# The moisture time lag of a layered barrier, in either direction

A dry stack of layers separates humid gas from dry gas. After a start-up transient, the moisture that has left the dry side grows along a straight line in time. Extended backwards, this line meets the time axis at the **time lag** $\theta$. This guide derives $\theta$ for any sequence of layers and shows that it is unchanged when the humid and dry sides are exchanged. Cover the text below each stop until you have written down your own answer.

## 1. Premises and conventions

The stack fills $0\le x\le L$, and all quantities are per unit area.

1. **Henry's law.** The moisture concentration is $c=S(x)\,p$, where $p(x,t)$ is the water-vapour pressure in local equilibrium with the material. The solubility $S$ depends on position but not on pressure or time.
2. **Fick's law within each layer.** The diffusivity $D(x)$ also depends on position alone. Both $S$ and $D$ are positive and constant within each layer.
3. **Ideal interfaces.** Pressure and flux are continuous where layers meet. Moisture is neither created nor consumed.
4. **Dry start.** The stored moisture vanishes at the start, in the sense that $\int_0^L S\,p^2\,dx\to0$ as $t\to0^+$.
5. **Fixed faces.** For $t>0$, $p(0,t)=p_0$ and $p(L,t)=0$.

Temperature is uniform and constant. Flux is positive towards increasing $x$.

> **Stop and predict.** Which is continuous across an interface between two different materials: $c$ or $p$?

It is $p$, by premise 3. Since $c=Sp$, the concentration jumps wherever $S$ jumps. We therefore work with pressure. Within a layer $S$ is constant, so Fick's law gives

$$J=-D\frac{\partial c}{\partial x}=-DS\,\frac{\partial p}{\partial x},$$

and conservation of moisture gives

$$S\frac{\partial p}{\partial t}=\frac{\partial}{\partial x}\left(DS\,\frac{\partial p}{\partial x}\right).\tag{1}$$

## 2. The steady state

In the steady state the flux has one value $J_\infty$ throughout the stack. Dividing by $DS$ and integrating from face to face gives

$$p_0=J_\infty R,\qquad R=\int_0^L\frac{dx}{DS}.$$

So $R$ is the total resistance, and $J_\infty=p_0/R$. Write the steady pressure as $p_0f(x)$. Integrating from $x$ to the dry face gives

$$f(x)=\frac1R\int_x^L\frac{dx'}{D(x')S(x')},\qquad f(0)=1,\quad f(L)=0.$$

Define also $g=1-f$. It satisfies

$$g(0)=0,\qquad g(L)=1,\qquad DS\,\frac{dg}{dx}=\frac1R.\tag{2}$$

> **Stop and predict.** We want the flux at $x=L$, but not the unknown flux at $x=0$. By which function should equation (1) be multiplied before integrating over the stack: $f$ or $g$?

The choice is $g$: it equals one at the exit and zero at the entrance.

## 3. An identity for the transmitted moisture

Multiply (1) by $g$ and integrate over $x$. The first integration by parts gives

$$\frac{d}{dt}\int_0^L S g p\,dx=\left[g\,DS\frac{\partial p}{\partial x}\right]_0^L-\int_0^L DS\frac{dg}{dx}\frac{\partial p}{\partial x}\,dx.$$

The integration is done layer by layer. Contributions from internal interfaces cancel because $g$ and the flux are continuous there.

The bracket equals $-J(L,t)$, by the end values of $g$. In the last integral, $DS\,dg/dx$ is the constant $1/R$, so that integral is

$$\frac1R\,[p(L,t)-p(0,t)]=-\frac{p_0}{R}.$$

Therefore

$$\frac{d}{dt}\int_0^L S g p\,dx=\frac{p_0}{R}-J(L,t).\tag{3}$$

Let $Q(t)=\int_0^tJ(L,t')\,dt'$ be the moisture that has left the dry face. Integrate (3) from a small time $\tau$ to $t$, then let $\tau\to0^+$. The initial value of $\int Sgp\,dx$ vanishes by premise 4 and the Cauchy–Schwarz inequality. Hence

$$Q(t)=\frac{p_0}{R}\,t-\int_0^L S g\,p(x,t)\,dx.\tag{4}$$

Equation (4) holds at every $t>0$, including during the transient.

> **Stop and predict.** What must be known about $p(x,t)$ at long times to turn (4) into a straight line?

We need $p\to p_0f$, at least in the integral that appears in (4). The next section proves this and gives a rate.

## 4. The transient dies out

Let $w=p-p_0f$. It obeys (1) and vanishes at both faces. Define $E(t)=\int_0^L S w^2\,dx$. Using (1) and integrating by parts,

$$\frac{dE}{dt}=2\int_0^L w\,\frac{\partial}{\partial x}\left(DS\frac{\partial w}{\partial x}\right)dx=-2\int_0^L DS\left(\frac{\partial w}{\partial x}\right)^2dx.$$

Next, bound the right-hand side by $E$ itself. Since $w(0,t)=0$, the Cauchy–Schwarz inequality gives

$$w(x,t)^2=\left(\int_0^x\frac{1}{\sqrt{DS}}\,\sqrt{DS}\,\frac{\partial w}{\partial x'}\,dx'\right)^2\le R\int_0^L DS\left(\frac{\partial w}{\partial x'}\right)^2dx'.$$

Multiply by $S$ and integrate over the stack. With the total capacity $C=\int_0^LS\,dx$,

$$E\le RC\int_0^L DS\left(\frac{\partial w}{\partial x}\right)^2dx,\qquad\text{so}\qquad \frac{dE}{dt}\le-\frac{2}{RC}\,E.$$

At the start $w\to-p_0f$ in the sense of premise 4. Therefore

$$E(t)\le p_0^2\,e^{-2t/(RC)}\int_0^LSf^2\,dx.$$

One more use of Cauchy–Schwarz bounds the remainder needed in (4):

$$\left|\int_0^L Sg\,w\,dx\right|\le p_0\,e^{-t/(RC)}\sqrt{\int_0^LSg^2\,dx\int_0^LSf^2\,dx}.\tag{5}$$

The remainder tends to zero.

## 5. The time lag

Replace $p$ by $p_0f+w$ in (4) and let $t$ grow. The line approached by $Q$ is

$$Q_{\text{line}}(t)=\frac{p_0}{R}(t-\theta),$$

with

$$\boxed{\theta=R\int_0^L S(x)\,f(x)\,[1-f(x)]\,dx}\tag{6}$$

The applied pressure $p_0$ has cancelled.

> **Stop and predict.** Hold the product $DS$ fixed at every $x$. Where in the stack does a given amount of added capacity $\int S\,dx$ delay the line most?

With $DS$ fixed, $R$ and $f$ do not change, so by (6) it does so where $f(1-f)$ is largest. Since $f(1-f)=\tfrac14-(f-\tfrac12)^2$, this is the place where the steady pressure is half the applied pressure. The same identity gives the bound $\theta\le RC/4$.

**One layer.** Here $R=L/(DS)$ and $f=1-x/L$. The integral in (6) is $SL/6$, so

$$\theta=\frac{L}{DS}\cdot\frac{SL}{6}=\frac{L^2}{6D}.$$

The solubility cancels for one layer. For several layers it need not cancel, as Section 7 shows.

## 6. Turn the barrier around

> **Stop and predict.** Put the humid gas at $x=L$ and the dry gas at $x=0$, again starting from a dry stack. What is the new steady normalised pressure, and what happens to (6)?

The new profile must equal one at $x=L$ and zero at $x=0$, with constant flux between. By (2), that profile is $g=1-f$. The derivation repeats with the faces exchanged, and $R$ is unchanged because it is an integral over the same stack. The new lag is

$$\theta_{\leftarrow}=R\int_0^LS\,g(1-g)\,dx=R\int_0^LS\,(1-f)f\,dx=\theta.$$

The lag is the same in both directions, whatever the order of the layers.

Does the moisture entering the stack share this symmetry? Let $Q_{\text{in}}$ be the cumulative moisture entering the humid face. It equals the moisture that has left plus the moisture stored:

$$Q_{\text{in}}(t)=Q(t)+\int_0^LS\,p\,dx.$$

At long times the stored term tends to $p_0\int Sf\,dx$, so $Q_{\text{in}}$ approaches the line

$$\frac{p_0}{R}\left(t-\theta+R\int_0^LSf\,dx\right)=\frac{p_0}{R}\,(t+H_\rightarrow),\qquad H_\rightarrow=R\int_0^LSf^2\,dx.$$

The last step uses $f-f(1-f)=f^2$. We call $H_\rightarrow$ the inlet head start. Reversal replaces $f$ by $1-f$ and gives

$$H_\leftarrow=R\int_0^LS(1-f)^2\,dx.$$

These two integrals can differ, so direction independence belongs to the outlet lag and does not carry over to the inlet intercept.

The head starts also simplify the error bound. Define the apparent lag at time $t$ as $\theta(t)=t-RQ(t)/p_0$. Then (4) and (5) give

$$|\theta(t)-\theta|\le\sqrt{H_\rightarrow H_\leftarrow}\;e^{-t/(RC)}.\tag{7}$$

## 7. Two layers in closed form

Let layer 1 touch the humid gas and layer 2 the dry gas. For each layer define

$$R_i=\frac{L_i}{D_iS_i},\qquad C_i=S_iL_i,\qquad \theta_i=\frac{L_i^2}{6D_i}=\frac{R_iC_i}{6},$$

so that $R=R_1+R_2$ and $C=C_1+C_2$.

In layer 1, $1-f$ rises linearly from $0$ to $R_1/R$. In layer 2, $f$ falls linearly from $R_2/R$ to $0$. For a quantity $u$ that varies linearly between $0$ and $a$, the average of $u(1-u)$ is $a/2-a^2/3$. Since $f(1-f)$ has this form with either $u=1-f$ or $u=f$, each layer contributes

$$RC_i\left(\frac{R_i}{2R}-\frac{R_i^2}{3R^2}\right)=\frac{C_iR_i}{6}\cdot\frac{3R-2R_i}{R}.$$

Adding the two contributions gives

$$\theta=\frac{\theta_1(R_1+3R_2)+\theta_2(3R_1+R_2)}{R_1+R_2}.\tag{8}$$

> **Stop and predict.** Is the lag of the pair equal to the sum of the separate lags?

It is larger. Rearranging (8),

$$\theta=\theta_1+\theta_2+\frac{2(\theta_1R_2+\theta_2R_1)}{R_1+R_2},$$

and the last term is positive. Exchanging the labels 1 and 2 leaves the expression unchanged, which confirms the direction independence. If $R_2/R_1\to0$ at fixed $\theta_1$ and $\theta_2$, equation (8) tends to $\theta_1+3\theta_2$: the low-resistance layer then counts three times its separate lag.

The head starts follow from the average of $u^2$ for a linear variation from $a$ to $b$, which is $(a^2+ab+b^2)/3$:

$$H_\rightarrow=\frac{C_1(R^2+RR_2+R_2^2)+C_2R_2^2}{3R},$$

$$H_\leftarrow=\frac{C_1R_1^2+C_2(R^2+RR_1+R_1^2)}{3R}.$$

## 8. Numerical illustration: silicone gel beneath an epoxy cap

Consider a flat model laminate with an epoxy cap as layer 1 and a silicone gel as layer 2. Humid gas at a water-vapour pressure of 2000 Pa touches the cap. A dry gas sweep holds the lower gel face at zero vapour pressure. The diffusivities and solubilities in the table are assumed model parameters at one common temperature; the thicknesses are given.

| Quantity | Epoxy cap | Silicone gel |
|---|---:|---:|
| Thickness (mm), given | 0.5 | 4 |
| $D$ (m²/s), assumed | 10⁻¹² | 10⁻⁹ |
| $S$ (mol m⁻³ Pa⁻¹), assumed | 0.1 | 0.02 |

**Resistances.** The cap has $R_1=$ 5.00 × 10⁹ Pa m² s/mol and the gel has $R_2=$ 2.00 × 10⁸ Pa m² s/mol. The steady flux is 3.85 × 10⁻⁷ mol/(m² s).

**Separate lags.** The single-layer formula gives $\theta_1=$ 4.17 × 10⁴ s for the cap and $\theta_2=$ 2670 s for the gel.

> **Stop and predict.** The gel has the smaller resistance. Does it add less or more than its own $\theta_2$ to the lag of the pair?

It adds more. In (8), the gel's contribution is 7790 s and the cap's is 4.49 × 10⁴ s. Their sum is

$$\theta=\theta_{\text{cap}\to\text{gel}}=\theta_{\text{gel}\to\text{cap}},$$

with the value **5.27 × 10⁴ s**.

**Reversal.** Now let the humid gas touch the gel and the dry sweep touch the cap. The outlet lag keeps the value above, but the inlet head start changes from 9.03 × 10⁴ s to 4.80 × 10⁵ s. The moisture stored in the steady state, $J_\infty(\theta+H)$, changes from 0.0550 mol/m² to 0.205 mol/m². With the humid gas at the gel face, more moisture is stored, while the outlet line still has the same slope and the same intercept.

The two inlet head starts separate as the gel thickens, whereas a single curve gives the outlet lag $\theta$ for both directions. All three times are plotted on a logarithmic scale against the gel thickness $L_2$, with the cap thickness fixed at 0.5 mm and the diffusivities and solubilities at their values in the table. The vertical line marks the laminate considered here, with $L_2=$ 4 mm.

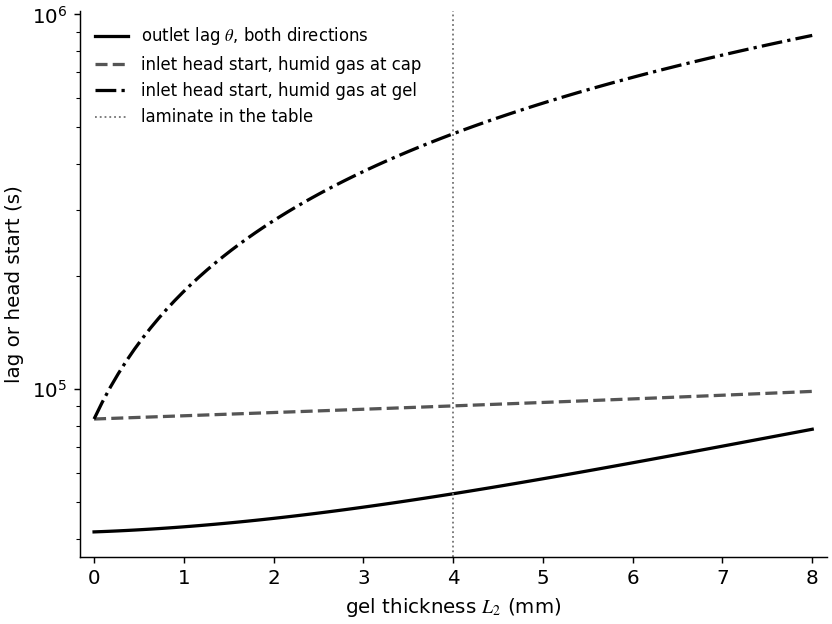

**A sufficient run time.** Require the apparent lag to differ from $\theta$ by at most a fraction $\varepsilon=$ 0.01 of $\theta$. Setting the right-hand side of (7) equal to $\varepsilon\theta$ gives

$$t_*=RC\,\ln\frac{\sqrt{H_\rightarrow H_\leftarrow}}{\varepsilon\,\theta}.$$

For this model laminate $t_*=$ 4.04 × 10⁶ s. Any later time meets the requirement in both directions, because (7) is unchanged when $H_\rightarrow$ and $H_\leftarrow$ are exchanged.